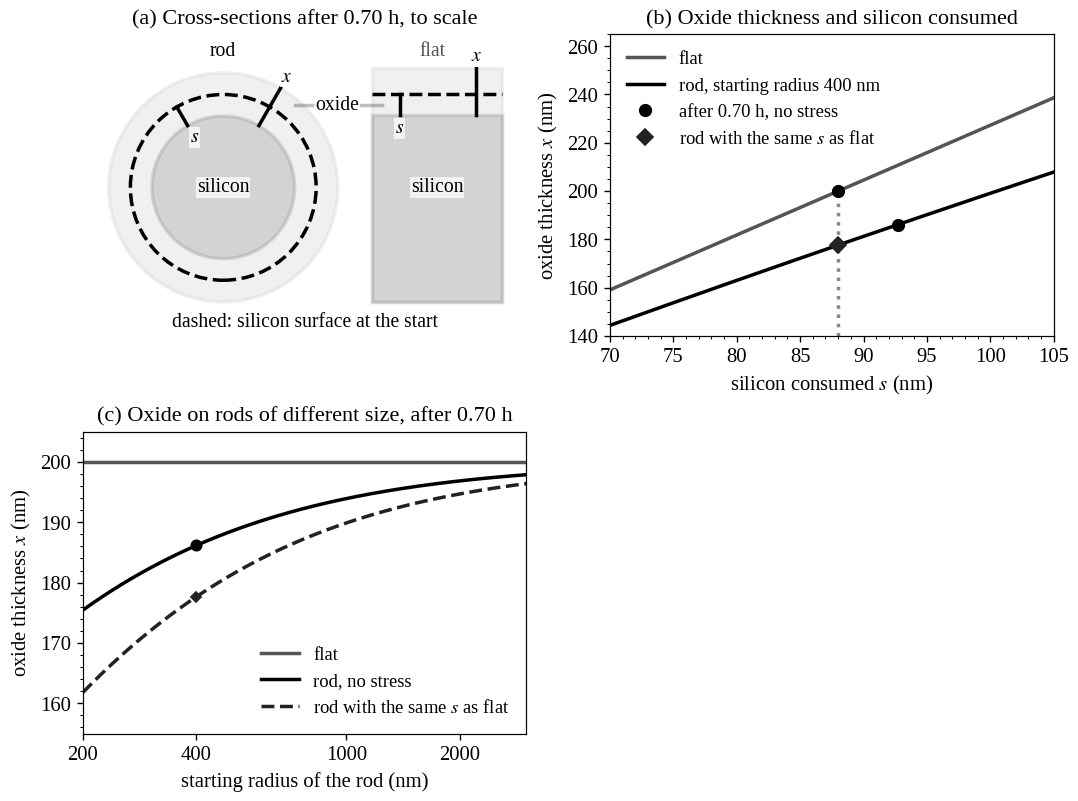

# Reading silicon loss from oxide thickness

Whether a curved silicon surface oxidises more slowly than a flat one is a question about silicon consumed, $s$. What a cross-section micrograph usually supplies is oxide thickness, $x$. On a wafer the two differ by a constant factor, $s = 0.44x$. On a rod of starting radius $a_0$, the link is conservation of area in the cross-section:

$$(a_0-s+x)^2-(a_0-s)^2=\frac{a_0^2-(a_0-s)^2}{0.44}$$

This assumes that the oxide keeps its volume and doesn't flow along the axis.

The choice of conversion can reverse the conclusion. In panel (b), the round marker on the black line is a 400 nm rod after 0.70 h, calculated for diffusion and reaction without stress, with rough constants for wet oxidation of (111) silicon a little above 900 °C. Its oxide is about 186 nm thick. Go left from that marker to the grey line and the wafer factor gives $s \approx 82$ nm, less than the flat sample's 88 nm. Drop straight down from the marker instead, and the rod's own $s$ lies on the other side of the dotted line.

## One thickness, two verdicts

Suppose two rods, with starting radii of 200 and 400 nm, both carry 170 nm of oxide when the flat reference carries 200 nm. Follow the 170 nm level across panel (c). At the left edge it runs above the dashed curve, so the thinner rod has lost more silicon than the flat sample. At 400 nm it runs below, so the thicker rod has lost less. The verdict changes at the radius where the level meets the dashed curve.

That curve needs only $a_0$, the factor 0.44 and the flat sample's $s$. The solid curve also needs the rate constants. A rod between the two is slower than this stress-free calculation, yet still ahead of the flat sample in silicon consumed. A rod below the dashed curve has a real deficit, but stress is only one candidate: a slower crystal face would do the same, so each direction on a round rod needs a flat reference of the same face.

## Which measurement to trust

Silicon loss can also be found by stripping the oxide and subtracting the final radius from the starting one. A 10 nm error in $a_0$ then passes in full into $s$.

The thickness route is far more forgiving. Between 200 and 400 nm the dashed curve climbs about 16 nm, or 0.08 nm per nanometre of radius, and it is flatter still at 400 nm. The black line in panel (b) gains about 1.8 nm of oxide per nanometre of silicon. For the 400 nm rod, the same 10 nm error therefore shifts the inferred $s$ by less than 0.5 nm. The thickness itself now sets the limit: an error of 5 nm in $x$ costs nearly 3 nm in $s$.